# Density and density-weighted energy of a Thompson-cosine flux above a target

## Statement

**Conventions.** The target is the plane $z=0$, and $z$ increases into the vacuum. Atoms of mass $M$ leave it at the rate $\Gamma$ per unit area. Their velocity makes the angle $\theta$ with the normal, their speed is $v$ and their kinetic energy is $E=\tfrac12Mv^2$. The surface binding energy is $U$, and

$$v_U=\sqrt{2U/M}$$

is the speed of an atom of energy $U$.

**Premises.**

1. The emitted flux has the Thompson energy distribution with $m=0$, proportional to $E/(E+U)^3$ for $0<E<\infty$.
2. At every energy the emitted flux per unit solid angle is proportional to $\cos\theta$.
3. The emission is steady. The atoms fly without collisions or forces, and none return.
4. The target is uniform and infinitely wide, except where a disc is named.

**Results.** With $\langle\cdot\rangle_\Gamma$ for an average over the emitted flux, the number density above the target is

$$n=2\,\Gamma\,\langle 1/v\rangle_\Gamma=\frac{\pi}{2}\,\Gamma\sqrt{\frac{M}{2U}}=\frac{\pi\,\Gamma}{2\,v_U}.$$

The atoms present in a volume have the normalised energy distribution

$$g(E)=\frac{8}{\pi}\,\frac{U^{3/2}E^{1/2}}{(E+U)^3},$$

with its maximum at $U/5$, its median at $U$ and its mean at $3U$.

On the axis of a uniformly emitting disc of radius $R$, at height $z$, let $\kappa=z/\sqrt{z^2+R^2}$. There the density is $(1-\kappa)\,n$, the distribution $g(E)$ is unchanged, and the mean normal velocity is $(2/\pi)(1+\kappa)\,v_U$.

The problems below prove these statements in order and apply them to a titanium velocity profile.

## Problem 1. The emitted flux

Show that the normalised energy distribution of the flux is

$$P(E)=\frac{2UE}{(E+U)^3},$$

that its maximum lies at $U/2$ and its median at $(1+\sqrt2)\,U$, and that its mean diverges.

**Solution.** Differentiation gives

$$\frac{d}{dE}\left(\frac{E}{E+U}\right)^2=\frac{2E}{E+U}\cdot\frac{U}{(E+U)^2}=P(E).$$

The fraction of the flux with energy below $E$ is therefore $[E/(E+U)]^2$. It rises from 0 to 1, which proves the normalisation. Setting it to $1/2$ gives $E(\sqrt2-1)=U$, so the median is $(1+\sqrt2)\,U$.

For the maximum,

$$\frac{d}{dE}\frac{E}{(E+U)^3}=\frac{U-2E}{(E+U)^4},$$

which changes from positive to negative at $E=U/2$.

For $E\ge U$ one has $E+U\le 2E$, hence $E\,P(E)\ge U/(4E)$. The integral of $1/E$ to infinity diverges, and so does the mean energy of the flux.

## Problem 2. From flux to density

Show that $n=2\Gamma\langle1/v\rangle_\Gamma$ at every height.

**Solution.** The cosine law, normalised over the hemisphere, is $\cos\theta/\pi$ per unit solid angle, because

$$\int_0^{\pi/2}\frac{\cos\theta}{\pi}\,2\pi\sin\theta\,d\theta=1.$$

The target is uniform and the flight is free, so each group of atoms with given energy and direction crosses every plane parallel to the target at the rate at which it leaves the surface:

$$d\Gamma=\Gamma\,P(E)\,\frac{\cos\theta}{\pi}\,dE\,d\Omega .$$

A group of density $dn$ crosses such a plane at the rate $d\Gamma=v\cos\theta\,dn$. Division gives

$$dn=\frac{\Gamma\,P(E)}{\pi v}\,dE\,d\Omega .$$

The cosine has cancelled: the atoms present are distributed isotropically over the outward hemisphere. Its solid angle is $2\pi$, so

$$n=2\Gamma\int_0^\infty\frac{P(E)}{v}\,dE=2\Gamma\langle1/v\rangle_\Gamma .$$

The factor 2 is the flux average of $1/\cos\theta$. Height does not enter.

## Problem 3. The mean inverse speed

Show that $\langle1/v\rangle_\Gamma=\pi/(4v_U)$, and hence that $n=\pi\Gamma/(2v_U)$.

**Solution.** Put $E=U\varepsilon$, so that $v=v_U\sqrt\varepsilon$. Then

$$\langle1/v\rangle_\Gamma=\frac1{v_U}\int_0^\infty\frac{2\,\varepsilon^{1/2}}{(1+\varepsilon)^3}\,d\varepsilon .$$

Substitute $\varepsilon=\tan^2\chi$ with $0<\chi<\pi/2$. Then $d\varepsilon=2\tan\chi\,d\chi/\cos^2\chi$ and $1+\varepsilon=1/\cos^2\chi$, so the integral becomes

$$\int_0^{\pi/2}4\sin^2\chi\cos^2\chi\,d\chi=\int_0^{\pi/2}\sin^2 2\chi\,d\chi=\frac{\pi}{4}.$$

Insertion into $n=2\Gamma\langle1/v\rangle_\Gamma$ gives

$$n=\frac{\pi\Gamma}{2v_U}=\frac{\pi}{2}\,\Gamma\sqrt{\frac{M}{2U}} .$$

At fixed $\Gamma$ and $M$, a larger binding energy lowers the density as $U^{-1/2}$.

## Problem 4. Energies of the atoms present

Derive $g(E)$ and show that its maximum, median and mean are $U/5$, $U$ and $3U$.

**Solution.** By Problem 2 the density per unit energy is $2\Gamma P(E)/v$. Divide by $n$ and use $1/v=\sqrt{U/E}/v_U$:

$$g(E)=\frac{2\Gamma P(E)}{n\,v}=\frac{4}{\pi}\sqrt{\frac UE}\;\frac{2UE}{(E+U)^3}=\frac8\pi\,\frac{U^{3/2}E^{1/2}}{(E+U)^3}.$$

*Maximum.* The derivative

$$\frac{d}{dE}\frac{E^{1/2}}{(E+U)^3}=\frac{U-5E}{2E^{1/2}(E+U)^4}$$

changes from positive to negative at $E=U/5$.

*Median.* With $E=U\tan^2\chi$ the distribution becomes

$$g(E)\,dE=\frac4\pi\sin^2 2\chi\,d\chi .$$

This is symmetric about $\chi=\pi/4$, where $E=U$. Half of the atoms present have energies below $U$.

*Mean.* Since $\tan^2\chi\,\sin^22\chi=4\sin^4\chi$,

$$\frac{\langle E\rangle_n}{U}=\frac{16}{\pi}\int_0^{\pi/2}\sin^4\chi\,d\chi=\frac{16}{\pi}\cdot\frac{3\pi}{16}=3 .$$

The weight $1/v$ favours slow atoms. It moves the maximum from $U/2$ to $U/5$ and makes the mean finite.

The probability density per unit $E/U$ is plotted against $E/U$ on a logarithmic energy axis, for the atoms present and for the emitted flux; in this scaled form neither curve depends on $U$. The atoms present have the higher and earlier maximum, at $U/5$ instead of $U/2$, while at high energies the curve of the flux lies above theirs.

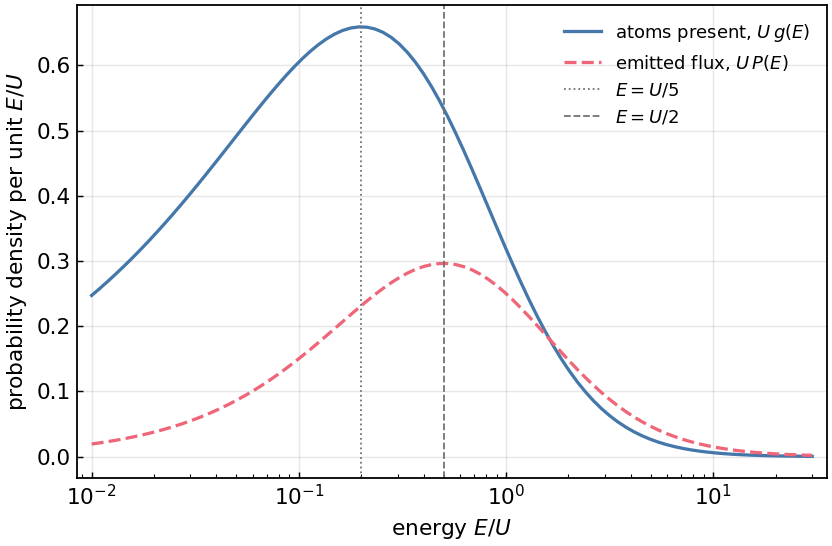

## Problem 5. An upper energy limit

Let the distribution be cut off sharply at $E_m$ and renormalised. Show that, with $\chi_m=\arctan\sqrt{E_m/U}$,

$$\frac{\langle E\rangle_n}{U}=\frac{6\chi_m-4\sin2\chi_m+\tfrac12\sin4\chi_m}{2\chi_m-\tfrac12\sin4\chi_m},$$

and that this approaches 3 from below as

$$3-\frac{16}{\pi}\sqrt{\frac{U}{E_m}}$$

to leading order in $\sqrt{U/E_m}$.

**Solution.** The integrals of Problem 4 now end at $\chi_m$:

$$\frac{16}\pi\int_0^{\chi_m}\!\sin^4\chi\,d\chi=\frac{6\chi_m-4\sin2\chi_m+\frac12\sin4\chi_m}{\pi},$$

$$\frac4\pi\int_0^{\chi_m}\!\sin^22\chi\,d\chi=\frac{2\chi_m-\frac12\sin4\chi_m}{\pi}.$$

Their ratio is the stated mean. Raising $E_m$ adds atoms whose energies exceed those of all atoms already included. The mean therefore increases with $E_m$ and stays below its limit $3U$.

For large $E_m$ write $\chi_m=\pi/2-\delta$, where $\tan\delta=\sqrt{U/E_m}$. To first order in $\delta$ the numerator of the ratio is $3\pi-6\delta-8\delta-2\delta=3\pi-16\delta$. In the denominator the first-order terms $-2\delta$ and $+2\delta$ cancel and leave $\pi$. The quotient is $3-16\delta/\pi$, with $\delta=\sqrt{U/E_m}$ to this order.

The maximum at $U/5$ does not move if $E_m>U/5$, because the cut merely rescales the distribution below $E_m$.

## Problem 6. The normal-velocity profile above a disc

Let the emission come from a disc of radius $R$, with the same $\Gamma$ and the same distribution at each of its points. At height $z$ on its axis, find the density $N(v_z)$ per unit normal velocity, the total density, the mean of $v_z$ and the maximum of $N$.

**Solution.** *Density in velocity space.* Use $d^3v=v^2\,dv\,d\Omega$ and $dE=Mv\,dv$ in the expression for $dn$ of Problem 2:

$$F(v)=\frac{dn}{d^3v}=\frac{\Gamma M P(E)}{\pi v^2}=\frac{4\,\Gamma\,v_U^2}{\pi\,(v^2+v_U^2)^3}.$$

In free flight $F$ is constant along a trajectory. A trajectory traced back from the axial point starts on the disc if $\tan\theta<R/z$, that is, if $\cos\theta>\kappa$. Inside this cone $F$ has the value above, and outside it $F$ is zero.

*Profile.* At fixed $v_z>0$ the transverse speed $s$ runs from 0 to $v_z\sqrt{1/\kappa^2-1}$. Integration over $2\pi s\,ds$ gives

$$N(v_z)=2\,\Gamma\,v_U^2\left[\frac1{(v_U^2+v_z^2)^2}-\frac1{(v_U^2+v_z^2/\kappa^2)^2}\right].$$

*Density.* Since $\int_0^\infty dv_z/(v_U^2+v_z^2)^2=\pi/(4v_U^3)$, and the second term contributes the same integral times $\kappa$,

$$n_D=\int_0^\infty N\,dv_z=(1-\kappa)\,\frac{\pi\Gamma}{2v_U}.$$

The cone restricts directions equally at all energies, so $g(E)$ keeps its form.

*Mean.* The local flux along the normal is

$$\int_0^\infty v_zN\,dv_z=\Gamma(1-\kappa^2),$$

and division by $n_D$ gives

$$\langle v_z\rangle_n=\frac2\pi\,(1+\kappa)\,v_U .$$

*Maximum.* Setting $dN/dv_z=0$ for $v_z>0$ gives

$$1+\frac{v_z^2}{\kappa^2v_U^2}=\kappa^{-2/3}\left(1+\frac{v_z^2}{v_U^2}\right),$$

whose positive solution is

$$v_p=v_U\,\frac{\kappa^{2/3}}{\sqrt{1+\kappa^{2/3}}}.$$

This is the maximum, since $N$ is positive for $v_z>0$ and vanishes at $v_z=0$ and at infinity. As $\kappa\to0$ it moves to $v_z=0$: the position of the maximum depends on the geometry as well as on $U$.

## Problem 7. Titanium, 1 mm above the target

A laser beam along the target normal excites titanium atoms of mass 47.867 amu on the axis, at $z=$ 1 mm. The fluorescence profile, converted from Doppler shift to velocity, has the mean $\langle v_z\rangle_n=$ 3.1 km/s, a given reading of the exercise. The emitting area is modelled as a disc of assumed radius 10 mm with an assumed flux of 6 × 10¹⁶ cm⁻² s⁻¹. The signal at each $v_z$ is taken as proportional to $N(v_z)$, and the probed volume as a point. Find $U$, the density and the characteristic energies in this model.

**Solution.** *Geometry.* The ratio is $\kappa=z/\sqrt{z^2+R^2}=$ 0.0995.

*Binding energy.* The mean velocity from Problem 6 gives

$$v_U=\frac{\pi\,\langle v_z\rangle_n}{2(1+\kappa)},\qquad U=\tfrac12Mv_U^2 ,$$

hence $v_U=$ 4.43 km/s and $U=$ 4.87 eV. Setting $\kappa=0$ in the same evaluation would give 5.88 eV, larger by the factor $(1+\kappa)^2$.

*Density.* For an infinitely wide target, $n=\pi\Gamma/(2v_U)=$ 2.13 × 10¹¹ cm⁻³. For the disc, $n_D=(1-\kappa)n=$ 1.92 × 10¹¹ cm⁻³. Flux divided by mean velocity, $\Gamma(1-\kappa^2)/\langle v_z\rangle_n$, gives the same value.

*Energies.* The results of Problems 1 and 4 become:

| Quantity | Atoms present (eV) | Emitted flux (eV) |
|---|---|---|
| Maximum of the energy distribution | 0.973 | 2.43 |
| Median energy | 4.87 | 11.7 |
| Mean energy, no upper limit | 14.6 | divergent |

Fluorescence counts the atoms present, so the middle column belongs to the profile.

*Upper limit.* If $U$ is held at this value and the distribution is cut off at an assumed $E_m=$ 300 eV, Problem 5 gives a mean energy of 11.5 eV for the atoms present, in place of 14.6 eV.

*Position of the maximum.* The profile $N(v_z)$ peaks at $v_p=$ 0.863 km/s, whereas an atom of energy $U/5$ has the speed $v_U/\sqrt5=$ 1.98 km/s. Equating $\tfrac12Mv_p^2$ to $U/5$ would return a binding energy of 0.923 eV instead of 4.87 eV. The value $U/5$ is the maximum of a distribution in total energy, while the profile is a distribution in one velocity component. The mean of $v_z$, corrected by $1+\kappa$, connects the profile with $U$ and thereby with the density $n_D$ and the energies $U/5$, $U$ and $3U$.